Follow the thirteenth 4f electron as it enters a free rare-earth ion, taking the shell from $n=12$ to $n=13$. Both ions are in their Hund's-rule ground states, modelled in pure $LS$ coupling. Before and after its arrival, 3d→4f absorption probes the holes. The spectra are averaged over polarization, the photon-energy factor is divided out, and mixing between the two edges is neglected. Every hole then contributes one unit of intensity, split between the edges as in panel (a).

Use the last two black points in panel (b). By how much does the population of the $j=5/2$ subshell grow when this electron enters?

**A.** 1/7 of an electron  
**B.** 3/7 of an electron  
**C.** 6/7 of an electron  
**D.** One whole electron

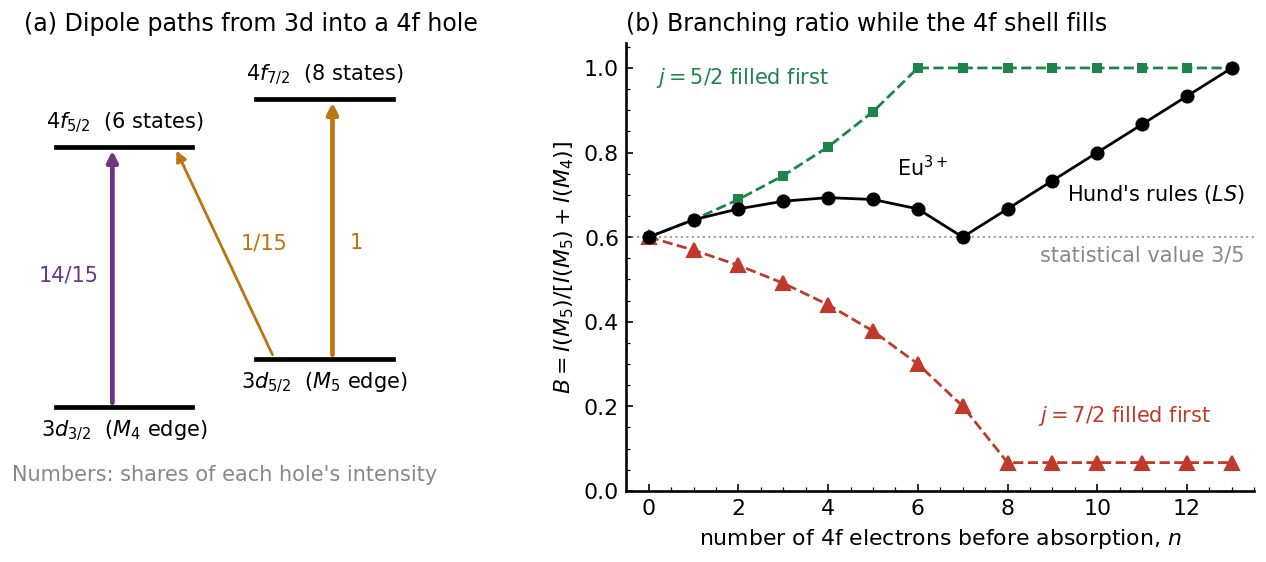

**Answer: A.**

At $n=12$ there are two holes. Take the distance of that black point below 1 and double it: this is the remaining $M_4$ intensity. Only $j=5/2$ holes supply it, 14/15 of a unit each, so multiplying by 15/14 gives their number, close to 1/7. At $n=13$ the point has reached 1 and no $j=5/2$ hole is left. The electron has filled that last 1/7; its other 6/7 went into $j=7/2$.

**Why the others fail**

- **B** shares the electron out by the number of states, 6 of 14. The $M_4$ intensity at $n=12$ would then be $\frac{3}{7}\cdot\frac{14}{15}=0.40$, putting the point at $1-0.40/2=0.80$, well below where it lies.
- **C** belongs to the eighth electron, at the foot of the same straight climb. There the $M_4$ intensity drops from $7\times\frac25=2.8$ to $6\times\frac13=2.0$, and $0.8\times\frac{15}{14}=\frac67$. Equal steps in $B$ hide a reversal in where the electrons go, because $B$ is divided by a shrinking number of holes.
- **D** requires one complete $j=5/2$ hole at $n=12$, alongside one in $j=7/2$. The point would sit at $(1+\frac1{15})/2\approx0.53$, below the dotted line.